# The deep ghost of a separable channel, read backwards

**1. Where the strong coupling comes from.** Fix one angular-momentum channel. Let $H_{\rm loc}$ be its local Hamiltonian, $\delta V$ the semilocal correction, and $\phi$ the real, normalised ground state of $H_{\rm loc}+\delta V$, with energy $\varepsilon_r$. The Kleinman–Bylander (KB) construction replaces $\delta V$ by

$$\frac{\delta V|\phi\rangle\langle\phi|\delta V}{\langle\phi|\delta V|\phi\rangle}=E\,|\chi\rangle\langle\chi|,$$

$$w=\|\delta V\phi\|,\qquad \chi=\frac{\delta V\phi}{w},\qquad c=\langle\phi|\chi\rangle,\qquad E=\frac{w}{c}.$$

Acting on $\phi$, this operator gives $Ec\,\chi=\delta V\phi$, so $\phi$ remains an eigenstate with energy $\varepsilon_r$. The semilocal channel has no level below $\varepsilon_r$, and any that the separable one has there is called a ghost. Since $w>0$, the KB energy $E$ has the sign of the KB cosine $c$, and a small negative cosine means a large negative $E$.

To reach the strong-coupling limit at fixed $\chi$, multiply the non-local term by a real number $\lambda$:

$$H(\lambda)=H_{\rm loc}+\lambda E\,|\chi\rangle\langle\chi|.$$

The premises are that $H_{\rm loc}$ is self-adjoint and bounded below, that its spectrum in the channel consists of simple discrete levels $e_0<e_1<\dots$, and that $\chi$ lies in the domain of $H_{\rm loc}^2$. With $\langle h^n\rangle=\langle\chi|H_{\rm loc}^n|\chi\rangle$, the moments

$$m=\langle h\rangle,\qquad \sigma^2=\langle h^2\rangle-\langle h\rangle^2,\qquad \mu_3=\langle(h-m)^3\rangle$$

are then finite.

**2. The data and the question.** The subject is a model $s$ channel standing in for that of a Ge pseudopotential. No property of germanium enters, and every result is the model's. Its form is assumed to be

$$H_{\rm loc}+\delta V=-\frac{\hbar^2\nabla^2}{2m_e}+\varepsilon_r+\hbar\Omega\left(\frac x2-\nu\right),\qquad \delta V=w\left[c+s\,\frac{\nu-x}{\sqrt\nu}\right],$$

where $x=m_e\Omega r^2/\hbar$, $\nu=3/2$, $s=\sqrt{1-c^2}$, and $m_e$ is the electron mass. The ground state is $\phi\propto e^{-x/2}$. In it $x$ has mean $\nu$ and variance $\nu$, so the $w$ and $c$ written here are those of comment 1.

The readings below are made for the exercise and rounded to 1 meV. For positive $\lambda$ the deep level $\varepsilon_g$ is the lowest eigenvalue and the valence level $\varepsilon_v$ is the second. For negative $\lambda$ the valence level is the lowest. At $\lambda=1$ it is the reference level, $\varepsilon_v(1)=\varepsilon_r$. A dash marks a level that was not recorded.

| $\lambda$ | $\varepsilon_g$ (eV) | $\varepsilon_v$ (eV) |
|---|---|---|
| 1 | -174.465 | -12.000 |
| 2 | – | -12.242 |
| 8 | -1518.936 | – |
| 16 | -3057.270 | – |
| 32 | -6134.128 | -12.440 |
| −32 | none | -12.464 |

The task is to find $E$, $c$, $w$ and $\hbar\Omega$, with error bounds. The reading $\varepsilon_g(1)$, the ghost of the channel as built, is held back as a check.

**3. One secular equation, written two ways.** Put $Q=1-|\chi\rangle\langle\chi|$, and let $H_\perp$ be $QH_{\rm loc}Q$ restricted to the space orthogonal to $\chi$, with eigenvalues $z_0\le z_1\le\dots$ and normalised eigenvectors $v_k$. The vector $b=(H_{\rm loc}-m)\chi$ lies in that space and has norm $\sigma$. For a state $\psi=\chi+\xi$ with $\xi$ orthogonal to $\chi$, the equation $H(\lambda)\psi=\varepsilon\psi$ splits into

$$(\varepsilon-H_\perp)\,\xi=b,\qquad \varepsilon=\lambda E+m+\langle b|\xi\rangle .$$

Eliminating $\xi$ and writing $w_k=|\langle v_k|b\rangle|$ gives

$$\varepsilon=\lambda E+m+F(\varepsilon),\qquad F(\varepsilon)=\sum_k\frac{w_k^2}{\varepsilon-z_k},\qquad \sum_k w_k^2=\sigma^2. \tag{1}$$

Now let $G_0(\varepsilon)=(\varepsilon-H_{\rm loc})^{-1}$. The same splitting, applied to $(\varepsilon-H_{\rm loc})\psi=\chi$, gives

$$g(\varepsilon)\equiv\langle\chi|G_0(\varepsilon)|\chi\rangle=\frac{1}{\varepsilon-m-F(\varepsilon)}. \tag{2}$$

Equation (1) is therefore the condition $g(\varepsilon)=1/(\lambda E)$. By (2), the zeros of $g$ are the poles of $F$, which are eigenvalues of $H_\perp$.

**4. Why one level leaves, and how fast.** Let $\lambda E\to-\infty$. Taking $\chi$ as a trial state shows that the lowest level obeys $\varepsilon_g\le\lambda E+m$. Once $d=z_0-\lambda E-m$ is positive, this level lies below the spectrum of $H_\perp$, so its eigenvector has a component along $\chi$ and (1) applies. Every denominator in $F$ is then at most $-d$, whence

$$\lambda E+m-\frac{\sigma^2}{d}\le\varepsilon_g\le\lambda E+m,\qquad \|\xi\|\le\frac{\sigma}{d}. \tag{3}$$

The second inequality proves that the eigenvector tends to $\chi$. After normalisation its weight on $\chi$ is at least $d^2/(d^2+\sigma^2)$.

To obtain a series, insert into $F$ the identity

$$\frac1{\varepsilon-z}=\frac1\varepsilon+\frac z{\varepsilon^2}+\frac{z^2}{\varepsilon^2(\varepsilon-z)}.$$

The first two terms give $\sigma^2/\varepsilon+(\mu_3+m\sigma^2)/\varepsilon^2$, because $\langle b|H_\perp|b\rangle=\mu_3+m\sigma^2$. The third contributes at most $\|H_\perp b\|^2/(\varepsilon^2d)$ in magnitude, which is finite by the premise on $\chi$. By (3), $\varepsilon_g=\lambda E+m+O(\lambda^{-1})$, so

$$\frac{\sigma^2}{\varepsilon_g}=\frac{\sigma^2}{\lambda E}-\frac{m\sigma^2}{(\lambda E)^2}+O(\lambda^{-3}).$$

The two terms in $m\sigma^2$ cancel, leaving

$$\varepsilon_g=\lambda E+m+\frac A\lambda+\frac B{\lambda^2}+O(\lambda^{-3}),\qquad A=\frac{\langle h^2\rangle-\langle h\rangle^2}{E},\quad B=\frac{\mu_3}{E^2}. \tag{4}$$

A constant added to $H_{\rm loc}$ shifts $m$ and leaves $A$ and $B$ unchanged.

**5. Where the other levels stop.** An eigenvector of $H_{\rm loc}$ orthogonal to $\chi$ is an eigenvector of $H(\lambda)$ for every $\lambda$, and of $H_\perp$ with $w_k=0$. Its level does not move and need not be a zero of $g$. Set such states aside, and take $\chi$ to overlap each eigenvector $|n\rangle$ of $H_{\rm loc}$. Then

$$g(\varepsilon)=\sum_n\frac{|\langle n|\chi\rangle|^2}{\varepsilon-e_n}$$

falls monotonically from $+\infty$ to $-\infty$ across each gap $(e_k,e_{k+1})$. Each gap holds one zero, $z_k$, and one solution of $g=1/(\lambda E)$. Below $e_0$ the function falls from $0$ to $-\infty$, so there is one level there for $\lambda E<0$ and none for $\lambda E>0$. This accounts for the entry "none" in the table.

As $|\lambda|\to\infty$, the level in gap $k$ tends to $z_k$. Keeping the pole of $F$ at $z_k$ in (1) gives

$$\varepsilon_k=z_k-\frac{w_k^2}{\lambda E}+O(\lambda^{-2}). \tag{5}$$

Strong attraction and strong repulsion thus lead to the same limit, the first from above and the second from below. Moreover, $g$ is analytic with nonzero slope throughout the first gap. The valence level, which solves $g=u/E$ with $u=1/\lambda$, is therefore an analytic function of $u$ that passes through $z_0$ at $u=0$. Readings at both signs of $\lambda$ lie on this one curve and may be interpolated together.

**6. What three deep readings determine.** Let $y_1,y_2,y_3$ be the deep level at $\lambda_0$, $2\lambda_0$ and $4\lambda_0$. Cutting (4) off after $A/\lambda$ leaves three linear equations, with the solution

$$E=\frac{y_1-3y_2+2y_3}{3\lambda_0},\qquad m=-2y_1+5y_2-2y_3,\qquad A=\frac{4\lambda_0}{3}\,(2y_1-3y_2+y_3). \tag{6}$$

In each combination the coefficients cancel the other two terms of the series. With $\lambda_0=8$, a first pass through the table gives $E$ = -192.3076 eV, $m$ = 19.778 eV and $A$ = -2.027 eV, and hence $\sigma^2=AE$ = 389.7 eV². The sum $E+m$ = -172.53 eV lies below $\varepsilon_r$, so the upper bound in (3) already shows that the channel at $\lambda=1$ has a ghost.

**7. The ghost gives a ratio, the valence level a product.** The deep readings supply $E=w/c$. To separate $w$ from $c$, use the Hellmann–Feynman theorem, which for a simple level with normalised eigenvector $\psi$ reads $d\varepsilon/d\lambda=E|\langle\chi|\psi\rangle|^2$. At $\lambda=1$ the valence eigenvector is $\phi$, and $d/du=-\lambda^2\,d/d\lambda$. Therefore

$$S\equiv\left.\frac{d\varepsilon_v}{du}\right|_{u=1}=-Ec^2=-wc,\qquad c=-\sqrt{-\frac SE},\qquad w=\sqrt{-SE}. \tag{7}$$

The sign of $c$ is that of $E$. To estimate $S$, first average the readings at $\lambda=\pm32$, which removes the odd powers of $u$. Then pass a parabola through the points at $u=0,\tfrac12,1$ and take its slope at $u=1$. With the argument of $\varepsilon_v$ denoting $\lambda$, the estimates are

$$z_0\simeq\tfrac12\,[\varepsilon_v(32)+\varepsilon_v(-32)],\qquad S\simeq3\varepsilon_v(1)-4\varepsilon_v(2)+z_0. \tag{8}$$

They give $z_0$ = -12.452 eV and $S$ = 0.516 eV. From (7), $c$ = -0.0518 and $w$ = 9.96 eV.

The slope at $u=0$ measures a different quantity. By (5),

$$w_0^2\simeq-16E\,[\varepsilon_v(32)-\varepsilon_v(-32)],$$

which is 74 eV², whereas $w^2$ is 99 eV². The first belongs to the limiting vector $v_0$ and the second to $\phi$. Putting $w_0$ in place of $w$ in $|c|=w/|E|$ would give 0.0447, too small a magnitude for the cosine.

The plot below shows the four valence readings against $u=1/\lambda$, with the model's curve for the generating values of comment 11. The curve passes smoothly through $z_0$ at $u=0$, where strong repulsion meets strong attraction, and steepens as $u$ grows. The straight lines carry the two estimated slopes, $-w_0^2/E$ = 0.38 eV at $u=0$ and $S$ = 0.52 eV at $u=1$, of which only the second measures $-wc$.

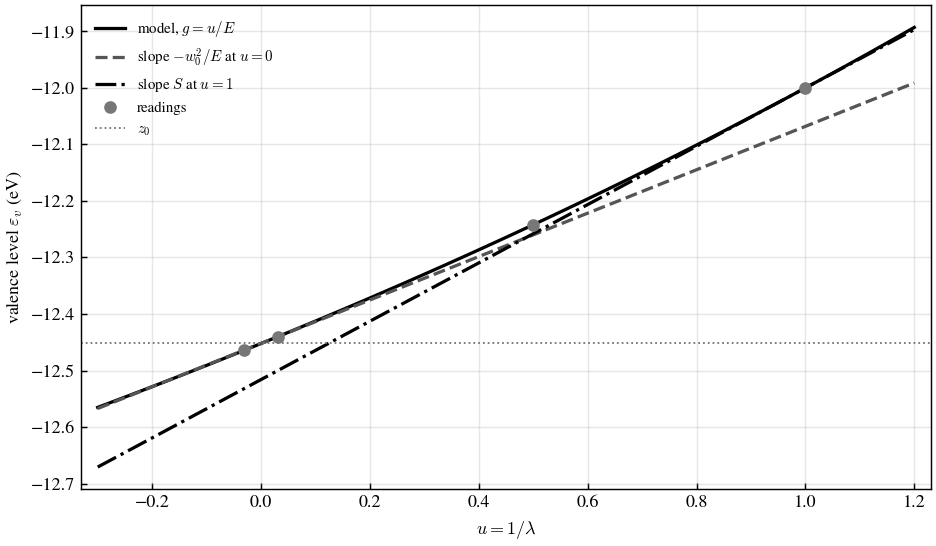

**8. From the moments to the model.** Take as a basis the normalised oscillator functions $\phi_n\propto L_n^{1/2}(x)\,e^{-x/2}$, positive at the origin, where $L_n^{1/2}$ is a Laguerre polynomial. Since $\phi_0=\phi$ and $\phi_1=(\nu-x)\phi/\sqrt\nu$, the projector is $\chi=c\phi_0+s\phi_1$. The Laguerre recurrence gives $x$ the diagonal elements $2n+\nu$ and the off-diagonal elements $-\sqrt{(n+1)(n+\nu)}$. Hence $K=H_{\rm loc}-\varepsilon_r$ is tridiagonal:

$$K_{nn}=nD-wc,\qquad K_{n,n+1}=-ws\sqrt{\frac{(n+1)(n+\nu)}{\nu}},\qquad D=2\hbar\Omega+\frac{2ws}{\sqrt\nu}. \tag{9}$$

Averaging $K$ over $\chi$ gives

$$m'\equiv m-\varepsilon_r=s^2D-wc\,(1+2s^2). \tag{10}$$

The vector $b=(K-m')\chi$ has two components, $\beta_1$ along $-s\phi_0+c\phi_1$ and $\beta_2$ along $\phi_2$:

$$\beta_1=s\,[w(1-2c^2)+cD],\qquad \beta_2=-s^2w\sqrt{10/3}.$$

Its squared norm and the expectation value $\langle b|K-m'|b\rangle$ are

$$\sigma^2=\beta_1^2+\beta_2^2,\qquad \mu_3=\beta_1^2\,(D-2wc-2m')+\beta_2^2\left(2D-wc-m'+\frac{2c\beta_1}{s}\right). \tag{11}$$

Equation (10) is linear in $D$. Solving it and using $wc=-S$, $s^2=1+S/E$ and $w^2s^2=-S(E+S)$ gives the last unknown:

$$\hbar\Omega=\frac{m'-S}{2(1+S/E)}-S-\sqrt{\frac{-S(E+S)}{\nu}}. \tag{12}$$

The first-pass value is 7.034 eV. With it, (11) gives $B$ = 0.193 eV. The coefficient $A$ has not been used to fix any parameter, so it remains available as a test of the model.

**9. How rounding carries through.** Each reading is uncertain by at most $\tau$ = 0.5 meV, half the rounding step. A linear combination of readings is then uncertain by at most $\tau$ times the sum of the magnitudes of its coefficients. Writing $\Delta$ for such a bound, (6) and (8) give

$$\Delta E=\frac{2\tau}{\lambda_0},\qquad \Delta m=9\tau,\qquad \Delta A=8\lambda_0\tau,\qquad \Delta S=8\tau. \tag{13}$$

Raising $\lambda_0$ tightens the bound on $E$, leaves that on $m$ unchanged and loosens that on $A$. To first order in the errors, logarithmic differentiation of (7) and of $\sigma^2=AE$ gives

$$\frac{\Delta c}{|c|}=\frac{\Delta w}{w}=\frac12\left(\frac{\Delta S}{S}+\frac{\Delta E}{|E|}\right),\qquad \Delta\sigma^2=|E|\,\Delta A+|A|\,\Delta E .$$

Here $\Delta S/S$ = 0.0078 and $\Delta E/|E|$ = 6.5 × 10⁻⁷, so the valence readings control the errors of $c$ and $w$. An error in $S$ changes $|c|$ and $w$ by the same factor and drops out of their ratio.

For $\hbar\Omega$, the derivative of (12) with respect to $m'$ is $1/(2s^2)$, and the other two are

$$J_S=-1-\frac1{2s^2}-\frac{m'-S}{2Es^4}+\frac{E+2S}{2\sqrt\nu\,ws},\qquad J_E=\frac{(m'-S)S}{2E^2s^4}+\frac{S}{2\sqrt\nu\,ws}.$$

Their values are $J_S$ = −9.27 and $J_E$ = 0.0214. The reading $\varepsilon_r$ enters both $m'$ and $S$, but the triangle inequality holds whatever the correlation between errors, so to first order

$$\Delta(\hbar\Omega)=|J_S|\,\Delta S+\frac{\Delta m+\tau}{2s^2}+|J_E|\,\Delta E .$$

This is 40 meV, of which the term in $\Delta S$ supplies 37 meV.

**10. How truncation carries through.** Define the bias $t$ of an estimate as its value from unrounded levels minus the true value. Passing the omitted term $B/\lambda^2$ through (6) gives, to leading order in $1/\lambda_0$,

$$t_E=\frac{B}{8\lambda_0^3},\qquad t_m=-\frac{7B}{8\lambda_0^2},\qquad t_A=\frac{7B}{4\lambda_0}. \tag{14}$$

With the first-pass $B$ these are 0.047 meV, −2.6 meV and 42 meV. For $A$, rounding and truncation pull in opposite directions. The sum $8\lambda_0\tau+7|B|/(4\lambda_0)$ is least at

$$\lambda_0=\sqrt{\frac{7|B|}{32\,\tau}},$$

which here is 9.2. Among powers of two, $\lambda_0=8$ gives the smallest sum.

The estimate of $S$ has a bias as well. A term $\gamma u^3$ in $\varepsilon_v$ contributes $3\gamma$ to the slope at $u=1$ but $5\gamma/2$ to (8). To collect all orders at once, build $H(\lambda)$ from (9) in the first 16 basis functions with the first-pass parameters, and diagonalise it at $\lambda=1,2,\pm32$. Apply (8) to these unrounded levels and subtract $-Ec^2$, which is known for that matrix. The result is $t_S$ = −3.9 meV.

**11. The answer.** Subtract the four biases from $E$, $m$, $A$ and $S$, and evaluate (7) and (12) again. The readings were generated, in the same 16 functions, from the assumed values $\varepsilon_r$ = −12 eV, $\hbar\Omega$ = 7 eV, $w$ = 10 eV and $c$ = −0.052. The last column lists what these imply.

| Quantity | First pass | Corrected | Rounding bound | Generating value |
|---|---|---|---|---|
| $E$ (eV) | -192.30758 | -192.30763 | 0.00013 | -192.30769 |
| $m$ (eV) | 19.7780 | 19.7806 | 0.0045 | 19.7831 |
| $\sigma^2=AE$ (eV²) | 389.7 | 397.9 | 6.2 | 401.4 |
| $c$ | -0.05180 | -0.05200 | 0.00020 | -0.05200 |
| $w$ (eV) | 9.961 | 9.999 | 0.039 | 10.000 |
| $\hbar\Omega$ (eV) | 7.034 | 6.999 | 0.040 | 7.000 |

Each corrected value lies within its rounding bound of the generating value.

**12. Three checks that do not need the generating values.** The first is the variance. With the corrected parameters, (11) predicts $\sigma^2$ = 401.4 eV². This agrees with the corrected $AE$ within $\Delta\sigma^2$, and differs from the first-pass $AE$ by more than $\Delta\sigma^2$.

The second is the order of the levels. In the model, $H_{\rm loc}$ is itself an oscillator, with

$$e_n=\varepsilon_r-\nu\hbar\Omega-wc-ws\sqrt\nu+(2n+\nu)\sqrt{\hbar\Omega\left(\hbar\Omega+\frac{2ws}{\sqrt\nu}\right)}.$$

The corrected parameters give $e_0$ = -15.05 eV and $e_1$ = 10.49 eV. Thus $e_0<z_0<\varepsilon_r<e_1$, as comment 5 requires of the second level under an attractive projector.

The third is the ghost that was held back. At $\lambda=1$ the corrected values give $d$ = 160.1 eV, so (3) places the ghost between -175.01 eV and -172.53 eV, with a weight on $\chi$ of at least 0.985. The reading, -174.465 eV, lies in this interval. The partial sums of (4) are

| Terms kept | Ghost energy (eV) | Minus the reading (eV) |
|---|---|---|
| $E+m$ | -172.527 | 1.938 |
| $E+m+A$ | -174.596 | -0.131 |
| $E+m+A+B$ | -174.403 | 0.062 |

Each added term brings the sum closer to the reading. Diagonalising $H(1)$ with the corrected parameters, which avoids cutting off the series, puts the ghost at -174.468 eV.